Electronic stress tensor and the Ehrenfest force on a basin

In a stationary state, the force that the potential exerts on the electrons in a region equals minus the flux of the electronic stress tensor through the boundary of that region.

Conventions

N electrons of mass m occupy a normalised eigenstate Ψ, of energy E, of a nonrelativistic Hamiltonian without magnetic field. The real, local potential energy U contains the external potential and any interaction between the electrons. Ψ is periodic or decays at infinity, and is smooth enough for the derivatives taken.

The operators ∂ᵢ and ∇ act on the position r of the first electron. The bracket ⟨…⟩ means N times the integral over the other positions, summed over all spins. The electron density, kinetic energy density, Ehrenfest force density and stress tensor are

ρ = ⟨|Ψ|²⟩,   G = (ħ²/2m)⟨|∇Ψ|²⟩,   F = −⟨|Ψ|²∇U⟩,

σᵢⱼ = (ħ²/2m) Re⟨Ψ* ∂ᵢ∂ⱼΨ − ∂ᵢΨ* ∂ⱼΨ⟩.   (1)

Tension counts as positive, so an isotropic pressure P means σᵢⱼ = −Pδᵢⱼ. For a single determinant, ρ, G and σ are sums of the same expressions over the occupied spin orbitals. For noninteracting electrons in a potential v, F = −ρ∇v.

A basin Ω is the set of points whose paths of steepest ascent in ρ end on the same maximum. Its boundary has zero flux, ∇ρ·dS = 0, with dS pointing outward.

The general statement

In the divergence of (1), two terms are complex conjugates with opposite signs and drop out of the real part. This leaves

Σⱼ ∂ⱼσᵢⱼ = (ħ²/2m) Re⟨Ψ* ∂ᵢ∇²Ψ − ∂ᵢΨ* ∇²Ψ⟩.

The Schrödinger equation gives (ħ²/2m)∇²Ψ = (U − E + T′)Ψ, where T′ is the kinetic energy operator of the other electrons. The terms with U − E undifferentiated are purely imaginary. So are the terms with T′ after integration, because T′ is Hermitian. What remains is ⟨|Ψ|²∂ᵢU⟩. With Gauss's theorem,

F = −∇·σ,   F(Ω) = ∫ F d³r = −∮ σ·dS.   (2)

The zero-flux condition was not used, so (2) holds for other regions too.

Define the virial field as V = r·F + ∇·(σ·r). By (2) it equals the trace of σ. Since ∇²ρ = 2Re⟨Ψ*∇²Ψ⟩ + 2⟨|∇Ψ|²⟩,

V = tr σ = (ħ²/4m)∇²ρ − 2G.   (3)

The Laplacian integrates to zero over a basin, so the basin integral of V is −2 times the basin's kinetic energy.

If one real orbital φ holds all the electrons, ρ is proportional to φ², and (1) becomes, wherever ρ > 0,

σᵢⱼ = (ħ²/4m) ρ ∂ᵢ∂ⱼ ln ρ = (ħ²/4m)(∂ᵢ∂ⱼρ − ∂ᵢρ ∂ⱼρ/ρ).   (4)

At a critical point, where ∇ρ = 0, this is ħ²/4m times the Hessian of the density: a quarter of the Hessian in atomic units.

Seven plane waves: isotropic pressure

Take noninteracting electrons in a periodic cube of side L, with v = 0. Write q = 2π/L and ε = ħ²q²/2m. By (1), an electron in a plane wave of wave vector k contributes the constant stress −ħ²kᵢkⱼ/(mL³).

The level k = 0 contributes nothing. The smallest closed-shell filling with a pressure therefore adds the six waves with k = ±q along each axis, giving 14 electrons at the uniform density n = 14/L³. Four electrons move along each axis, and no occupied k has two nonzero components. Hence

σᵢⱼ = −Pδᵢⱼ,   P = 8ε/L³ = (4/7)nε.   (5)

The total energy is 12ε and scales as L⁻². Minus its derivative with respect to the volume is (2/3)·12ε/L³, which is the same P. Also G = 12ε/L³, so tr σ = −3P = −2G, as (3) requires at constant density.

We assume n = 1.8 × 10²⁹ m⁻³, a round value that stands in for the conduction electrons of aluminium. All numbers below belong to the model. They start with L = 0.427 nm, ε = 8.25 eV and P = 136.0 GPa.

For the infinite gas the sum becomes an integral over the Fermi sphere, of radius k_F = (3π²n)^(1/3), with 2/(2π)³ states per unit volume of real space and of k space. The pressure is then

P∞ = ħ²k_F⁵/(15π²m) = (2/5)nE_F,   E_F = ħ²k_F²/2m.

Here E_F = 11.6 eV and P∞ = 134.1 GPa. The ratio P/P∞ = 40π²/[7(42π²)^(2/3)] = 1.014 is independent of n.

Both sides of (2) vanish for any region of this gas: ∇v = 0 on one side, and P∮dS = 0 on the other. The density Hessian vanishes too, while σ does not, so (4) does not extend to several orbitals.

Five plane waves: a basin with a net force

Keep the cube and put two noninteracting electrons of opposite spin into one real orbital that depends on x alone. A constant plus one cosine makes all density minima equivalent, so the stresses on the two faces of a basin cancel. Adding the second harmonic, which brings in k = ±2q beside 0 and ±q, removes this symmetry. With θ = qx, take

φ ∝ g(θ) = 1 + a cos θ − b cos 2θ,

ρ = ρ₀g²,   ρ₀ = 2/{L³[1 + (a² + b²)/2]},

where 0 < a < 4b and a + b < 1. Primes on g denote derivatives with respect to θ. The orbital solves the Schrödinger equation with eigenvalue zero in the potential

v = εg″/g.

Because g ≥ 1 − a − b > 0, it has no node and is the ground state.

The slope is g′ = sin θ (4b cos θ − a). The density thus has minima on the planes x = 0 and x = L/2, and maxima where cos θ = a/4b. The slab 0 < x < L/2 is a basin Ω, and its mirror image is the other one. Each holds one electron.

Volume route. The force density follows from the potential, with no reference to σ:

Fₓ = −ρ dv/dx = −ρ₀εq (g g‴ − g′g″)
   = ρ₀εq [a(9b/2 − 1) sin θ + 8b sin 2θ + (3ab/2) sin 3θ].

From 0 to π the three sines integrate to 2, 0 and 2/3. With dx = dθ/q and cross-section L²,

Fₓ(Ω) = 2a(5b − 1) ρ₀εL².   (6)

Surface route. By (4), every component of σ vanishes except

σₓₓ = ρ₀ε (g g″ − g′²)
    = ρ₀ε [−a² − 4b² + a(9b/2 − 1) cos θ + 4b cos 2θ + (ab/2) cos 3θ].   (7)

Term by term, −dσₓₓ/dx equals Fₓ, which is the local form of (2). On the two boundary planes g′ = 0, and

σₓₓ(0) = ρ₀ε (1 + a − b)(4b − a),

σₓₓ(L/2) = ρ₀ε (1 − a − b)(4b + a).

The outward normal is −x at x = 0 and +x at x = L/2. The x component of −∮σ·dS is therefore

L² [σₓₓ(0) − σₓₓ(L/2)] = 2a(5b − 1) ρ₀εL²,

which reproduces (6). The curvature of the density on the two boundary planes fixes the force on the whole basin.

Numbers for the basin

With the assumed amplitudes a = 0.2 and b = 0.4, ρ₀ = 23.4 nm⁻³ and ρ₀ε = 30.9 GPa. The table gives σₓₓ from (7), the Hessian term from ρ, and 2G = 2ρ₀εg′², all in GPa.

Plane | x/L | σₓₓ = V | (ħ²/4m) d²ρ/dx² | 2G
first minimum | 0 | 34.6 | 34.6 | 0
flank | 1/8 | -18.4 | 8.4 | 26.8
maximum | 0.230 | -68.8 | -68.8 | 0
second minimum | 1/2 | 22.3 | 22.3 | 0

On the three critical planes the stress equals the Hessian term, with tension at the minima and compression at the maximum. On the flank the two differ by 2G, as (3) states.

The stress dips below the Hessian term on both flanks and meets it only on the three critical planes, where 2G vanishes. The curves follow the three quantities of the table across the basin, for a = 0.2, b = 0.4 and L = 0.427 nm. The stress starts at 34.6 GPa and ends at 22.3 GPa, and this difference times L² is the net force on the basin.

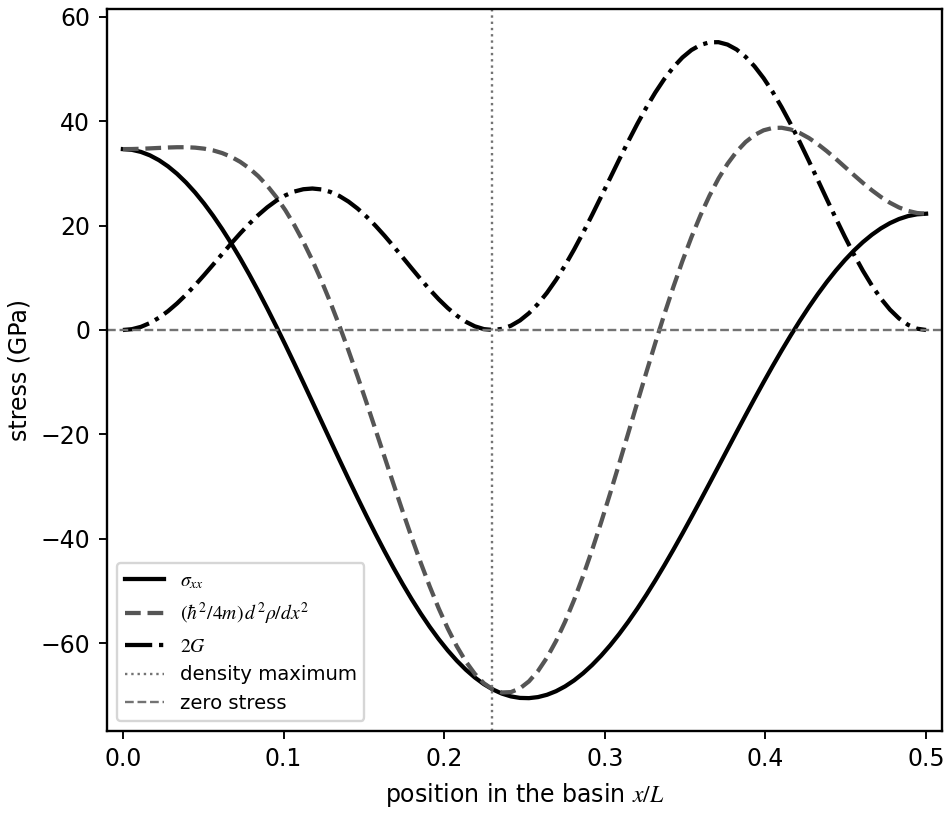

Numerical integration of −ρ dv/dx over the basin gives 2.25 × 10⁻⁹ N, and the surface stresses give 2.25 × 10⁻⁹ N. The tension is larger at x = 0, so the stress pulls the basin towards −x, and the Ehrenfest force balances it by pointing towards +x. The mirror basin feels the opposite force, and the total on the cube is zero.

The cosines in (7) integrate to zero over Ω, so the basin integral of V is −(a² + 4b²)ρ₀εL³/2 = −5.10 eV. Integrating G = ρ₀εg′² gives the basin's kinetic energy, (a² + 4b²)ρ₀εL³/4 = 2.55 eV. Their ratio is −2, as (3) requires for a region with a zero-flux boundary.